# Forward and backward volume waves of a magnetised film: solution key

## Problem

A uniformly magnetised ferrite film of thickness $d$ fills $-d/2<\zeta<d/2$, where $\zeta$ is the coordinate along the film normal. A magnetostatic wave with wave number $k>0$ runs along the in-plane coordinate $\xi$. Two geometries are considered:

- **Case F:** the static magnetisation is along the film normal.
- **Case B:** the static magnetisation lies in the plane, along the direction of propagation.

(a) Find the dynamic susceptibility. (b) Set up the boundary-value problem and find the frequency band. (c), (d) Derive the dispersion relation of the lowest mode in each case. (e) Find the group velocities, including their limits for $k\to0$. (f) Evaluate the results for a model barium hexaferrite platelet at 50 GHz.

## Premises and conventions

1. SI units are used. Small dynamic quantities vary as $e^{-i\omega t}$ with $\omega>0$.
2. The film is laterally infinite and homogeneous, and its surroundings are non-magnetic.
3. The magnetisation has fixed length $M_s$ and obeys, without damping,
$$\frac{d\mathbf M}{dt}=-\gamma\mu_0\,\mathbf M\times\mathbf H_{\rm eff},\qquad \gamma>0 .$$
4. The effective field contains the applied field, the dipolar field and a uniaxial anisotropy field. Exchange is left out.
5. The easy axis $\mathbf e_3$ is parallel to the static magnetisation. The anisotropy energy density is $-\tfrac12\mu_0H_AM_s(\mathbf M\cdot\mathbf e_3)^2/M_s^2$.
6. The dynamic field obeys the magnetostatic equations $\nabla\times\mathbf h=0$ and $\nabla\cdot\mathbf b=0$, with $\mathbf b=\mu_0(\mathbf h+\mathbf m)$. The limit $k\to0$ below is the limit within these equations.
7. "Lowest mode" means the mode with the smallest $k$ at a given frequency.

## (a) Dynamic susceptibility

**Static field.** The anisotropy field is $-\mu_0^{-1}$ times the derivative of the energy density with respect to $\mathbf M$, which gives $H_A(M_3/M_s)\,\mathbf e_3$. Since the length of $\mathbf M$ is fixed, $M_3$ differs from $M_s$ only in second order of the transverse components. To first order the anisotropy field is therefore the constant $H_A\mathbf e_3$.

Let $H_0$ be the applied field along $\mathbf e_3$. In case F the normal component of $\mathbf B$ is continuous, so the static field inside is $H_0-M_s$. In case B the tangential component of $\mathbf H$ is continuous, so it is $H_0$. The total static effective fields are thus
$$H_i^{F}=H_0-M_s+H_A,\qquad H_i^{B}=H_0+H_A. \tag{1}$$

Both are taken as positive. Define
$$\omega_H=\gamma\mu_0H_i,\qquad \omega_M=\gamma\mu_0M_s,\qquad \omega_0=\sqrt{\omega_H(\omega_H+\omega_M)} .$$

**Linearisation.** Choose $\mathbf e_1,\mathbf e_2,\mathbf e_3$ right-handed. Insert $\mathbf M=(m_1,m_2,M_s)$ and $\mathbf H_{\rm eff}=(h_1,h_2,H_i+h_3)$ and keep first-order terms. The transverse components of the vector product are $m_2H_i-M_sh_2$ and $M_sh_1-m_1H_i$. Hence
$$-i\omega m_1=-\omega_Hm_2+\omega_Mh_2,\qquad -i\omega m_2=\omega_Hm_1-\omega_Mh_1 .$$

Rearranged as a matrix equation, this is
$$\begin{pmatrix}\omega_H&i\omega\\-i\omega&\omega_H\end{pmatrix}\begin{pmatrix}m_1\\m_2\end{pmatrix}=\omega_M\begin{pmatrix}h_1\\h_2\end{pmatrix}.$$

The determinant is $\omega_H^2-\omega^2$. For $\omega\ne\omega_H$ inversion gives
$$m_1=\chi h_1-i\kappa h_2,\qquad m_2=i\kappa h_1+\chi h_2,\qquad m_3=0, \tag{2}$$
$$\chi=\frac{\omega_H\omega_M}{\omega_H^2-\omega^2},\qquad \kappa=\frac{\omega\,\omega_M}{\omega_H^2-\omega^2}.$$

## (b) Boundary-value problem and frequency band

**Equation for the potential.** Because $\nabla\times\mathbf h=0$, write $\mathbf h=\nabla\psi$. Inside the film, $\nabla\cdot\mathbf b=0$ and (2) give
$$\partial_1\big[(1+\chi)\partial_1\psi-i\kappa\,\partial_2\psi\big]+\partial_2\big[i\kappa\,\partial_1\psi+(1+\chi)\partial_2\psi\big]+\partial_3^2\psi=0 .$$

The two terms with $\kappa$ cancel, since mixed derivatives commute. What remains is
$$(1+\chi)(\partial_1^2+\partial_2^2)\psi+\partial_3^2\psi=0. \tag{3}$$

Outside the film $\mathbf m=0$ and $\nabla^2\psi=0$.

**Reduction to one dimension.** Put $\psi=f(\zeta)e^{ik\xi}$. Outside, $f''=k^2f$, and the solution that decays away from the film is proportional to $e^{-k|\zeta|}$ on each side. At $\zeta=\pm d/2$ the tangential component of $\mathbf h$ and the normal component of $\mathbf b$ are continuous. The first condition makes $f$ continuous. The second depends on the geometry.

- *Case F.* Here $\mathbf e_3$ is the normal. Equation (3) becomes $f''=(1+\chi)k^2f$ inside. Since $m_3=0$, the normal component is $b_\zeta=\mu_0\,\partial_\zeta\psi$, so $f'$ is continuous.
- *Case B.* Here $\mathbf e_3$ points along $\xi$, and $\mathbf e_1$ is chosen along the normal. Nothing depends on the second coordinate, so (3) becomes $(1+\chi)f''=k^2f$ inside. By (2), $b_\zeta=\mu_0(1+\chi)\,\partial_\zeta\psi$ inside, so this quantity must match $\mu_0\,\partial_\zeta\psi$ outside.

**Frequency band.** Let $c(\zeta)=1+\chi$ inside the film and $c=1$ outside. The two problems are $f''=c\,k^2f$ in case F and $(c f')'=k^2f$ in case B. Multiply by $f^*$ and integrate over all $\zeta$. One integration by parts leaves no surface terms, because $f$ decays and the quantity under the outer derivative is continuous:
$$\text{F: }\int\!\big(|f'|^2+c\,k^2|f|^2\big)d\zeta=0,\qquad \text{B: }\int\!\big(c\,|f'|^2+k^2|f|^2\big)d\zeta=0 .$$

If $1+\chi>0$, every term is non-negative and $f=0$. If $1+\chi=0$, then $f$ vanishes outside. Inside, $f'$ vanishes in case F and $f$ vanishes in case B, so continuity again gives $f=0$. A mode with $\omega\ne\omega_H$ therefore needs $1+\chi<0$. From the definition of $\chi$,
$$1+\chi=\frac{\omega_H^2+\omega_H\omega_M-\omega^2}{\omega_H^2-\omega^2}=-\frac{\omega_0^2-\omega^2}{\omega^2-\omega_H^2}.$$

This is negative for $\omega_H<\omega<\omega_0$ and for no other $\omega\neq\omega_H$. In this band define the positive number
$$s=\sqrt{-(1+\chi)}=\sqrt{\frac{\omega_0^2-\omega^2}{\omega^2-\omega_H^2}}. \tag{4}$$

As $\omega$ rises from $\omega_H$ to $\omega_0$, the numerator falls and the denominator grows. Thus $s$ falls steadily from infinity to zero.

**Parity.** Both problems are unchanged by $\zeta\to-\zeta$. If $f(\zeta)$ is a solution, so are its even and odd parts, unless one of them vanishes. It suffices to examine even and odd functions and to match them at $\zeta=d/2$.

## (c) Magnetisation along the normal

Inside, $f''=-s^2k^2f$. The potential oscillates across the film with transverse wave number $sk$. Let $\theta=skd/2$.

*Even potential.* Take $f=\cos(sk\zeta)$ inside and $f=\cos\theta\,e^{-k(\zeta-d/2)}$ above the film. This makes $f$ continuous. Continuity of $f'$ requires
$$-sk\sin\theta=-k\cos\theta\quad\Longrightarrow\quad\tan\theta=\frac1s .$$

The division is allowed, because $\cos\theta=0$ would also require $\sin\theta=0$. The smallest positive root is $\theta=\arctan(1/s)$, which is below $\pi/2$.

*Odd potential.* With $f=\sin(sk\zeta)$ inside, the same matching gives $sk\cos\theta=-k\sin\theta$, or $\tan\theta=-s$. Its smallest positive root is $\pi-\arctan s$, which is above $\pi/2$.

At a given frequency the even root has the smaller $\theta$ and hence the smaller $k$. The lowest mode obeys
$$\boxed{\tan\!\left(\frac{kd\,s}{2}\right)=\frac1s},\qquad kd=\frac2s\arctan\frac1s, \tag{5}$$
where the second form selects the lowest branch.

## (d) Magnetisation in the plane, along $k$

Inside, $-s^2f''=k^2f$, so $f''=-(k^2/s^2)f$. The transverse wave number is now $k/s$. Let $\varphi=kd/(2s)$.

*Odd potential.* Take $f=\sin(k\zeta/s)$ inside and $f=\sin\varphi\,e^{-k(\zeta-d/2)}$ above. Continuity of $b_\zeta$, with $1+\chi=-s^2$, requires
$$-s^2\,\frac ks\cos\varphi=-k\sin\varphi\quad\Longrightarrow\quad\tan\varphi=s .$$

The smallest positive root is $\varphi=\arctan s$, below $\pi/2$.

*Even potential.* With $f=\cos(k\zeta/s)$ inside, the condition is
$$-s^2\left(-\frac ks\sin\varphi\right)=-k\cos\varphi\quad\Longrightarrow\quad\tan\varphi=-\frac1s .$$

The smallest positive root is $\pi-\arctan(1/s)$, above $\pi/2$.

The lowest mode therefore has an odd potential and obeys
$$\boxed{\tan\!\left(\frac{kd}{2s}\right)=s},\qquad kd=2s\arctan s. \tag{6}$$

Comparison of (5) and (6) shows that the two dispersion relations change into each other when $s$ is replaced by $1/s$.

## (e) Group velocities

**One function for both cases.** Define
$$G(q)=2\sqrt q\,\arctan\sqrt q .$$

Then (5) and (6) read $kd=G(q)$ with
$$q_F=\frac1{s^2}=\frac{\omega^2-\omega_H^2}{\omega_0^2-\omega^2},\qquad q_B=s^2=\frac{\omega_0^2-\omega^2}{\omega^2-\omega_H^2}.$$

The product and chain rules give
$$G'(q)=\frac{\arctan\sqrt q}{\sqrt q}+\frac1{1+q}. \tag{7}$$

This is positive, and $G$ runs from zero to infinity as $q$ does. In both cases each $k>0$ belongs to one frequency in the band.

**Derivatives of $q$.** The quotient rule, together with $\omega_0^2-\omega_H^2=\omega_H\omega_M$, gives
$$\frac{dq_F}{d\omega}=\frac{2\omega\,\omega_H\omega_M}{(\omega_0^2-\omega^2)^2},\qquad \frac{dq_B}{d\omega}=-\frac{2\omega\,\omega_H\omega_M}{(\omega^2-\omega_H^2)^2}.$$

Differentiating $kd=G(q)$ with respect to $\omega$ yields $d\,(dk/d\omega)=G'(q)\,dq/d\omega$. The group velocity $v=d\omega/dk$ is the reciprocal of $dk/d\omega$:
$$v_F=\frac{d\,(\omega_0^2-\omega^2)^2}{2\omega\,\omega_H\omega_M\,G'(q_F)},\qquad v_B=-\frac{d\,(\omega^2-\omega_H^2)^2}{2\omega\,\omega_H\omega_M\,G'(q_B)}. \tag{8}$$

The phase velocity $\omega/k$ is positive. Throughout the band $v_F>0$, so the wave of case F is a forward wave. Likewise $v_B<0$, so the wave of case B is a backward wave.

**Long-wave limits.** Since $G$ increases from $G(0)=0$, the limit $k\to0$ means $q\to0$. Because $\arctan x/x\to1$ for $x\to0$, equation (7) gives $G'(q)\to2$.

- *Case F.* $q_F\to0$ means $\omega\to\omega_H$. Then $\omega_0^2-\omega^2\to\omega_H\omega_M$, and (8) becomes
$$v_F\to\frac{d\,(\omega_H\omega_M)^2}{2\omega_H\cdot\omega_H\omega_M\cdot2}\quad\Longrightarrow\quad\boxed{v_F(k\to0)=+\frac{\omega_Md}{4}}. \tag{9}$$
- *Case B.* $q_B\to0$ means $\omega\to\omega_0$. Then $\omega^2-\omega_H^2\to\omega_H\omega_M$, and (8) becomes
$$v_B\to-\frac{d\,(\omega_H\omega_M)^2}{2\omega_0\cdot\omega_H\omega_M\cdot2}\quad\Longrightarrow\quad\boxed{v_B(k\to0)=-\frac{\omega_H\omega_Md}{4\omega_0}}. \tag{10}$$

The forward branch starts at the bottom of the band and rises. The backward branch starts at the top and falls.

## (f) Model barium hexaferrite platelet at 50 GHz

**Model.** Two platelets are treated as uniaxial media that satisfy the premises above. One has its easy axis along the normal (case F), the other in the plane along $k$ (case B). The following parameters are assumed for both: thickness $d=$ 20 µm, $\mu_0M_s=$ 0.5 T, $\mu_0H_A=$ 1.6 T and $g=$ 2, with $\gamma=g\mu_B/\hbar$.

The applied fields along the magnetisation are set to $\mu_0H_0=$ 0.6 T in case F and 0.1 T in case B. By (1) both give the same internal field,
$$\mu_0H_i=\mu_0(H_0-M_s+H_A)\ \text{(F)},\qquad \mu_0H_i=\mu_0(H_0+H_A)\ \text{(B)},$$
namely 1.70 T. The two cases then share one band and one value of $s$.

**Frequencies.** The definitions in part (a) give

- $\omega_H/2\pi=$ 47.59 GHz,
- $\omega_M/2\pi=$ 14.00 GHz,
- $\omega_0/2\pi=$ 54.13 GHz.

The operating frequency lies between $\omega_H/2\pi$ and $\omega_0/2\pi$, so both waves exist. Equation (4) gives $s=$ 1.352.

**Wave numbers and velocities.** Equations (5) and (6) give $kd$, and the wavelength is $2\pi/k$. Equation (8) gives the group velocity at the operating frequency. Equations (9) and (10) give its long-wave limit.

| Quantity | Case F | Case B |
|---|---|---|
| $kd$ | 0.942 | 2.53 |
| Wavelength (µm) | 133 | 49.7 |
| $v$ at the operating frequency (m/s) | 2.32 × 10⁵ | −1.00 × 10⁵ |
| $v$ for $k\to0$ (m/s) | 4.40 × 10⁵ | −3.87 × 10⁵ |

At this frequency the backward wave of the model has the shorter wavelength and the smaller speed. The signs in the table show that energy transport, represented by the group velocity, follows the phase in case F and opposes it in case B.

With growing $kd$ the forward branch rises from the bottom of the band and the backward branch falls from the top, so that they meet the line of the operating frequency at different points, $kd=$ 0.942 in case F and $kd=$ 2.53 in case B. The curves show the frequency $\omega/2\pi$ of the lowest mode against $kd$ from (5) and (6), with $\mu_0H_i=$ 1.70 T and $\mu_0M_s=$ 0.5 T held fixed.

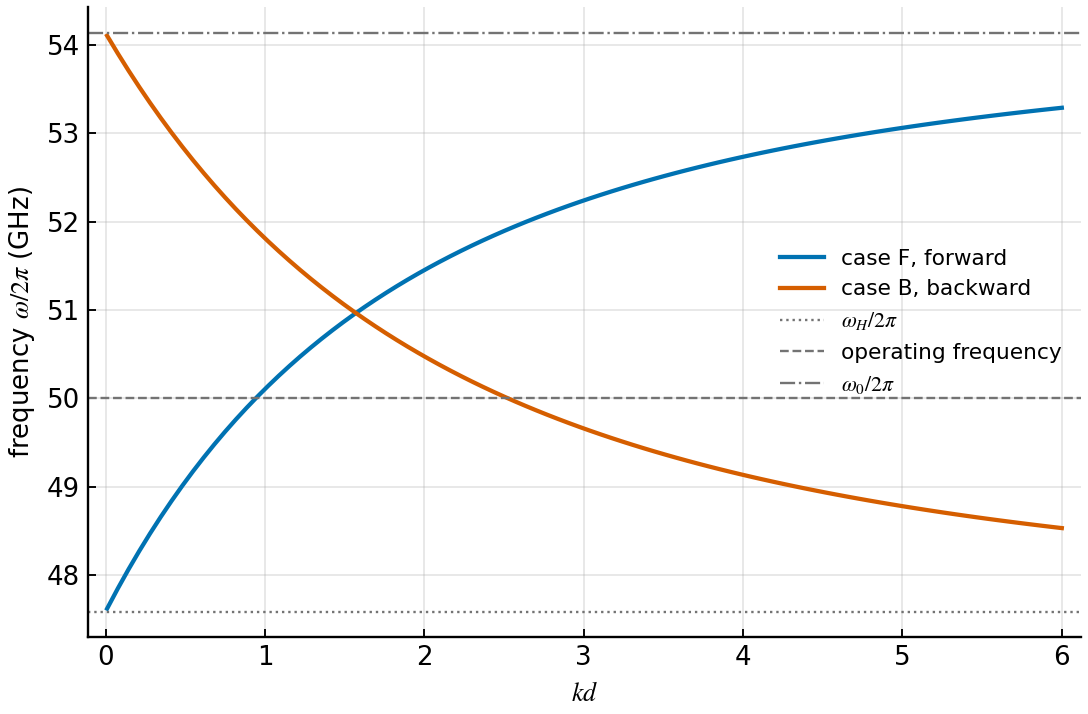

